**What “uniform coupling” means.** Take $N$ harmonic oscillators with mass-weighted coordinates $q_i$. A fraction $c_a$ has frequency $\omega_a$ and a fraction $c_b=1-c_a$ has $\omega_b<\omega_a$, with $0<c_a<1$. The potential energy is

$$U=\frac12\sum_i\omega_i^2q_i^2+\frac{s}{2N}\Big(\sum_iq_i\Big)^2,\qquad s\ge0 .$$

Light drives $\sum_i q_i$, and a mode's normalized intensity is its squared projection on the uniform unit vector. Patterns that sum to zero within each isotope are dark and unshifted. The two remaining, in-phase coordinates have the dynamical matrix

$$M=\begin{pmatrix}\omega_a^2&0\\0&\omega_b^2\end{pmatrix}+s\,vv^{T},\qquad v=\begin{pmatrix}\sqrt{c_a}\\ \sqrt{c_b}\end{pmatrix}.$$

**Intensities without eigenvectors.** With $D=\omega_a^2-\omega_b^2$ and $\delta=c_a-c_b$, the eigenvalues are

$$\Omega_\pm^2=\tfrac12\left(\omega_a^2+\omega_b^2+s\pm R\right),\qquad R^2=D^2+2\delta Ds+s^2 .$$

Since $\partial M/\partial s=vv^T$, the Hellmann–Feynman theorem gives the squared projections on $v$:

$$I_\pm=\frac{\partial\Omega_\pm^2}{\partial s}=\frac12\left[1\pm\frac{\delta D+s}{R}\right].$$

They sum to one, so what one band gains the other loses.

**Counting the parameters.** Both $s$ and $D$ are squared frequencies, so the intensities depend on $\delta$ and $x=s/D$. Put $r=R/D$, so that $r^2=(x+\delta)^2+4c_ac_b$. All compositions then fall on one curve:

$$I_\pm=\frac12\left[1\pm\frac{u}{\sqrt{1+u^2}}\right],\qquad u=\frac{x+\delta}{2\sqrt{c_ac_b}} .$$

The slope $\partial I_+/\partial x=2c_ac_b/r^3$ is positive: increasing the coupling moves intensity to the upper band.

**Weak coupling, $x\ll1$.** Integrating the slope from $I_+=c_a$ at $x=0$, with $r^{-3}=1-3\delta x+\dots$, gives

$$I_+=c_a+2c_ac_b\,x-3c_ac_b\,\delta\,x^2+O(x^3).$$

Expanding $R$ gives

$$\Omega_+^2\simeq\omega_a^2+c_as+\frac{c_ac_bs^2}{D},\qquad \Omega_-^2\simeq\omega_b^2+c_bs-\frac{c_ac_bs^2}{D}.$$

The bands repel at second order, but intensity moves at first order. Reading $I_+$ as the abundance $c_a$ therefore makes an error linear in $s$.

**Strong coupling, $x\gg1$.** Integrating inward from infinity, where $I_-=0$, with $r^{-3}=x^{-3}(1-3\delta/x+\dots)$, gives

$$I_-=\frac{c_ac_b}{x^2}\left[1-\frac{2\delta}{x}+O(x^{-2})\right],$$

while

$$\Omega_+^2\simeq c_a\omega_a^2+c_b\omega_b^2+s+\frac{c_ac_bD^2}{s},\qquad \Omega_-^2\simeq c_b\omega_a^2+c_a\omega_b^2-\frac{c_ac_bD^2}{s}.$$

The bright band tends to that of a pure layer with the mean squared frequency. The fading band stays between $\omega_b$ and $\omega_a$, with the weights interchanged.

**Two different crossovers.** The branch points of $r$, at $x=-\delta\pm2i\sqrt{c_ac_b}$, have unit modulus. The weak series thus converges for $x<1$ and the strong series for $x>1$, whatever the composition.

The intensities are equal at $u=0$, that is, at

$$x=c_b-c_a,\qquad\text{or}\qquad c_a^*=\frac{1-x}{2}.$$

The transfer region $|u|<1$ has half-width $2\sqrt{c_ac_b}$ in $x$. For $x\ge1$ the upper band is the stronger at every composition.

How much coupling does it take for the upper band to dominate? The plot shows $I_+$ against $x$ for $c_a$ = 0.05, 0.25, 0.5 and 0.75, with a vertical line at $x$ = 0.440, the value for the model CO layer treated below. Each curve starts at the abundance $c_a$ and rises toward one; when $a$ is the minority isotope, the rise is steepest at $x=c_b-c_a$, where the curve crosses $1/2$.

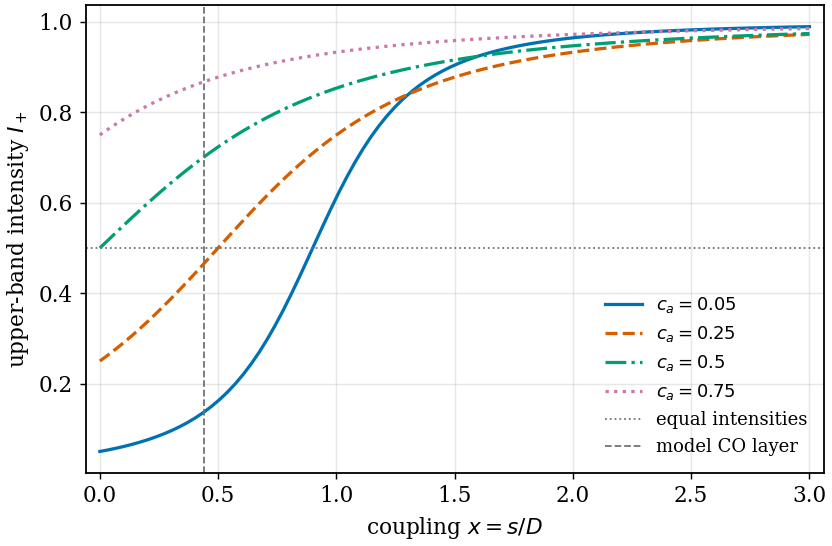

**The two dilute limits differ.** For $|u|\gg1$ the weaker band has intensity $1/(4u^2)-3/(16u^4)+\dots$. Expanding in $c_b\ll1$ gives

$$I_-=\frac{c_b}{(1+x)^2}\left[1+\frac{c_b\,x(2-x)}{(1+x)^2}+\dots\right],$$

so a dilute low-frequency isotope is suppressed. For $c_a\ll1$ and $c_a\ll(1-x)^2$,

$$I_{\rm weak}=\frac{c_a}{(1-x)^2}\left[1-\frac{c_a\,x(2+x)}{(1-x)^2}+\dots\right].$$

The weak band is the upper one for $x<1$, where it is enhanced, and the lower one for $x>1$. At $x=1$ the host value $\omega_b^2+s$ meets $\omega_a^2$, and the full formula gives

$$R=2D\sqrt{c_a},\qquad I_\pm=\tfrac12\left(1\pm\sqrt{c_a}\right).$$

A trace of isotope $a$ then splits the band into nearly equal parts, with a separation that vanishes as $\sqrt{c_a}$.

**Scaling with coverage.** Identify $s$ with the sum over unscreened point dipoles normal to the layer,

$$s=\frac{e_*^2}{4\pi\varepsilon_0\mu}\sum_j d_j^{-3},$$

where $e_*$ is the dipole derivative, $\mu$ a common reduced mass and $d_j$ the distance to neighbour $j$. On a lattice of fixed shape and areal density $n$, this gives $x\propto n^{3/2}$. The weak-coupling transfer then grows as $n^{3/2}$, and the strong-coupling remnant $I_-$ falls as $n^{-3}$.

**Numbers for a model CO layer.** Let $a$ be ¹²C¹⁶O and $b$ be ¹³C¹⁸O, treated as diatomic oscillators with one force constant. The masses of ¹²C, ¹⁶O, ¹³C and ¹⁸O are 12, 15.995, 13.003 and 17.999 amu, so $\rho=\omega_b^2/\omega_a^2=\mu_a/\mu_b$ is 0.9082.

Quote frequencies as wavenumbers. Assume 2000 cm⁻¹ for the uncoupled $a$ oscillator and an upward coupling shift of 40 cm⁻¹ for the pure $a$ layer; the results belong to this model. The uncoupled $b$ oscillator lies at 1906.0 cm⁻¹, $D$ is 3.67 × 10⁵ cm⁻², $s$ is 1.62 × 10⁵ cm⁻², and $x$ is 0.440.

| $c_a$ | $\Omega_+$ (cm⁻¹) | $\Omega_-$ (cm⁻¹) | $I_+$ | $I_+$, series through $x^2$ |
|---|---|---|---|---|
| 0.05 | 2003.4 | 1944.4 | 0.137 | 0.117 |
| 0.25 | 2014.1 | 1933.3 | 0.465 | 0.470 |
| 0.5 | 2024.3 | 1922.7 | 0.701 | 0.720 |
| 0.75 | 2032.7 | 1913.8 | 0.868 | 0.861 |

The bands are equally strong at a ¹²C¹⁶O fraction of 0.280. At infinite dilution, ¹²C¹⁶O shows 3.19 times its share of the intensity and ¹³C¹⁸O shows 0.482 times its share. Reaching $x=1$ would take a pure-layer shift of 89.8 cm⁻¹.

**Unequal oscillator strengths.** If the isotopes share $e_*$, their dipoles per unit $q_i$ scale as $\mu^{-1/2}$. With $s$ referred to the pure $a$ layer, $v$ becomes $(\sqrt{c_a},\sqrt{\rho c_b})^T$ in both the coupling and the drive. Normalizing it, with $\eta=c_a+\rho c_b$, restores the formulas for $\Omega_\pm$ and $I_\pm$ under the replacements

$$c_a\to c_a/\eta,\qquad c_b\to\rho c_b/\eta,\qquad s\to\eta s .$$

For the equimolar model layer, $I_+$ changes from 0.701 to 0.712.